# Criterion for positive ion-neutral synergy

**Statement.** A surface receives an ion flux $\Gamma_i$ and a flux of halogen-bearing molecules. Halogenated sites etch spontaneously at the rate $k$ and under ions with yield $Y$; bare sites sputter with yield $Y_0$. Let $\theta$ be the steady halogenated fraction with both fluxes on, and $\theta_n$ the steady fraction with the ions off. The combined removal rate exceeds the sum of the two separate rates by

$$\Delta=\Gamma_i\,\theta\,(Y\theta_n-Y_0).$$

For $\Gamma_i>0$ and $\theta>0$, synergy is therefore positive if and only if

$$Y\theta_n>Y_0 .$$

**Conventions.** Rates count substrate atoms removed per area and time. The rate $k$ refers to a fully halogenated surface, so coverage $\theta$ gives the spontaneous rate $k\theta$. Yields are substrate atoms removed per ion striking a site of the stated type.

**Premises.**

1. A molecule delivers $m$ halogen atoms and reacts with probability $s$ on the bare fraction of the surface. The rest of the molecule leaves without occupying a site.
2. A halogenated site holds $\nu$ halogen atoms. They leave only together with its substrate atom, whether the removal is spontaneous or ion-driven.
3. Every removal, including sputtering of a bare site, exposes a bare site.
4. The quantities $k$, $s$, $Y$ and $Y_0$ depend neither on coverage nor on the fluxes.

With the molecular flux $\Gamma_n$, define the supply

$$a=\frac{m s\Gamma_n}{\nu},$$

which is the rate at which a fully bare surface would gain halogenated sites per area. Take $a,k,Y,Y_0>0$ when both fluxes are on.

## Problem 1: the two coverages

Find $\theta$ and $\theta_n$, and show that the surface approaches them from any initial coverage.

**Solution.** The steady coverages are

$$\theta=\frac{a}{a+k+Y\Gamma_i},\qquad \theta_n=\frac{a}{a+k}.$$

For the proof, let $n$ be the number of sites per area and $\vartheta(t)$ the instantaneous coverage. The halogen inventory per area is $\nu n\vartheta$. Supply and loss give

$$\nu n\frac{d\vartheta}{dt}=m s\Gamma_n(1-\vartheta)-\nu(k+Y\Gamma_i)\vartheta .$$

Sputtering of bare sites does not appear, because it replaces one bare site by another. Division by $\nu$ gives

$$n\frac{d\vartheta}{dt}=a(1-\vartheta)-(k+Y\Gamma_i)\vartheta .$$

Setting the right side to zero yields $\theta$, and setting $\Gamma_i=0$ as well yields $\theta_n$. The full solution at constant fluxes is

$$\vartheta(t)=\theta+[\vartheta(0)-\theta]\,e^{-(a+k+Y\Gamma_i)t/n}.$$

The exponent is negative for $t>0$ and falls without bound, so the initial deviation decays to zero.

## Problem 2: the spontaneous etching lost to ions

Ions lower the coverage and thereby the spontaneous rate. Find this loss.

**Solution.** The loss is

$$k(\theta_n-\theta)=\Gamma_iY\theta(1-\theta_n).$$

For the proof, the two steady balances imply

$$(a+k)\theta_n=a=(a+k)\theta+Y\Gamma_i\theta .$$

Hence

$$\theta_n-\theta=\frac{Y\Gamma_i\theta}{a+k}.$$

Multiplication by $k$ and the identity $k/(a+k)=1-\theta_n$ give the stated loss. Of the ion-driven removal $\Gamma_iY\theta$, the fraction $1-\theta_n$ thus replaces spontaneous etching, and the fraction $\theta_n$ remains as a gain.

## Problem 3: the excess rate

Compare the combined rate with the sum of the separate rates.

**Solution.** The difference is $\Delta=\Gamma_i\theta(Y\theta_n-Y_0)$.

For the proof, write the combined rate as

$$R=k\theta+Y\Gamma_i\theta+Y_0\Gamma_i(1-\theta).$$

Without ions the rate is $R_n=k\theta_n$. Without molecules $a=0$, the steady surface is bare, and the rate is $R_i=Y_0\Gamma_i$. Subtraction gives

$$\Delta=R-R_n-R_i=\Gamma_i\theta(Y-Y_0)-k(\theta_n-\theta).$$

Inserting the loss from Problem 2,

$$\Delta=\Gamma_i\theta\,[Y-Y_0-Y(1-\theta_n)]=\Gamma_i\theta(Y\theta_n-Y_0).$$

The prefactor is positive when both fluxes are on, so the bracket $Y\theta_n-Y_0$ fixes the sign. Since $\theta_n<1$ for $k>0$, the inequality $Y>Y_0$ is necessary but not sufficient.

## Problem 4: supply threshold and ion flux

Express the criterion through the supply $a$, and find how the excess depends on $\Gamma_i$.

**Solution.** If $Y>Y_0$, synergy is positive exactly when

$$a>a_c=\frac{kY_0}{Y-Y_0}.$$

If $Y\le Y_0$, no supply makes it positive. The ion flux changes the magnitude of $\Delta$ but not its sign.

For the proof, insert $\theta_n=a/(a+k)$:

$$Y\theta_n-Y_0=\frac{a(Y-Y_0)-kY_0}{a+k}.$$

The denominator is positive, and the numerator gives both statements about the supply. The ion flux enters $\Delta$ through the positive factor $\Gamma_i\theta$, for which

$$\frac{d(\Gamma_i\theta)}{d\Gamma_i}=\frac{a(a+k)}{(a+k+Y\Gamma_i)^2}>0,\qquad \lim_{\Gamma_i\to\infty}\Gamma_i\theta=\frac{a}{Y}.$$

Away from the threshold, $|\Delta|$ therefore grows with ion flux, and $\Delta$ approaches

$$\Delta_\infty=a\left(\theta_n-\frac{Y_0}{Y}\right).$$

At vanishing ion flux its slope is

$$\left.\frac{d\Delta}{d\Gamma_i}\right|_{\Gamma_i=0}=\theta_n(Y\theta_n-Y_0).$$

## Problem 5: silicon with XeF$_2$ and Ar$^+$

A model silicon surface receives an Ar$^+$ flux of 10¹⁵ cm$^{-2}$ s$^{-1}$. Two XeF$_2$ fluxes are compared: a rich one of 4 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and a lean one of 8 × 10¹⁴ cm$^{-2}$ s$^{-1}$. The kinetic parameters are assumed:

- reaction probability $s$: 0.1
- fluorine atoms per halogenated site $\nu$: 4
- spontaneous rate $k$: 4 × 10¹⁴ cm$^{-2}$ s$^{-1}$
- ion yield of halogenated sites $Y$: 1.5
- sputter yield of bare sites $Y_0$: 0.3

Decide the sign of the synergy in both cases and calculate the rates.

**Solution.** Synergy is positive for the rich flux and negative for the lean flux.

Each XeF$_2$ molecule delivers $m=2$ fluorine atoms, so $a=2s\Gamma_n/\nu$. The threshold supply $a_c$ is 1.00 × 10¹⁴ cm$^{-2}$ s$^{-1}$. It corresponds to the XeF$_2$ flux

$$\Gamma_{n,c}=\frac{\nu a_c}{2s},$$

which equals 2.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and lies between the two given fluxes.

The formulas of Problems 1 and 3 give the following values. Rates are in silicon atoms per cm$^2$ and second.

| Quantity | Rich flux | Lean flux |
|---|---:|---:|
| $\theta_n$ | 0.833 | 0.0909 |
| $\theta$ | 0.513 | 0.0206 |
| $Y\theta_n$ | 1.25 | 0.136 |
| $R_n+R_i$ | 6.333 × 10¹⁴ | 3.364 × 10¹⁴ |
| $R$ | 1.121 × 10¹⁵ | 3.330 × 10¹⁴ |
| $\Delta$ | 4.9 × 10¹⁴ | −3.4 × 10¹² |

For the rich flux, $Y\theta_n$ exceeds $Y_0$, and the combined rate is 1.77 times the sum of the separate rates. For the lean flux, $Y\theta_n$ falls below $Y_0$, and the combined rate is smaller than the sum, although a halogenated site still has the larger ion yield. There the gain in ion yield does not cover the spontaneous etching lost through the lower coverage.

These numbers belong to the model with its assumed parameters. Within that model, changing the Ar$^+$ flux to another positive value cannot reverse either sign; raising the XeF$_2$ flux through $\Gamma_{n,c}$ turns negative synergy into positive synergy.

The plot below shows the excess $\Delta$ against the XeF$_2$ flux around the threshold for Ar$^+$ fluxes of 2.5 × 10¹⁴, 1.0 × 10¹⁵ and 4.0 × 10¹⁵ cm$^{-2}$ s$^{-1}$, with $s$, $\nu$, $k$, $Y$ and $Y_0$ held at their assumed values; the rich flux lies beyond the right edge. All three curves change sign at the same flux $\Gamma_{n,c}$. A larger ion flux makes the excess more negative below this point and more positive above it.

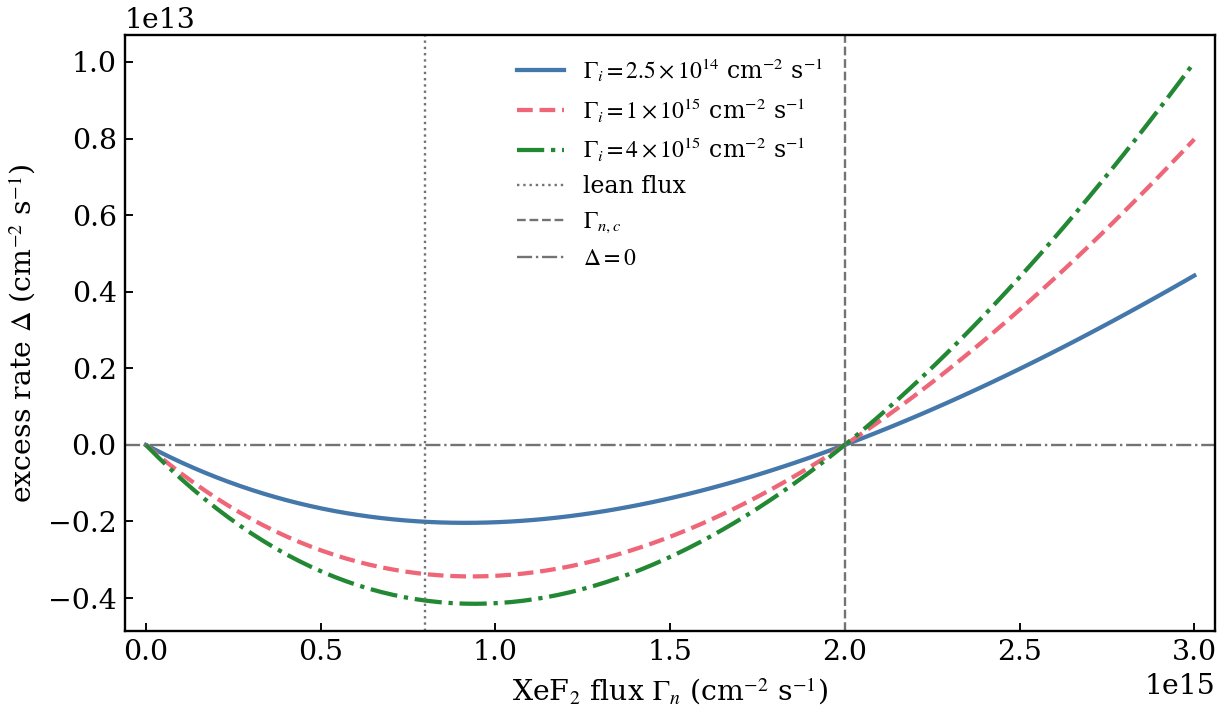

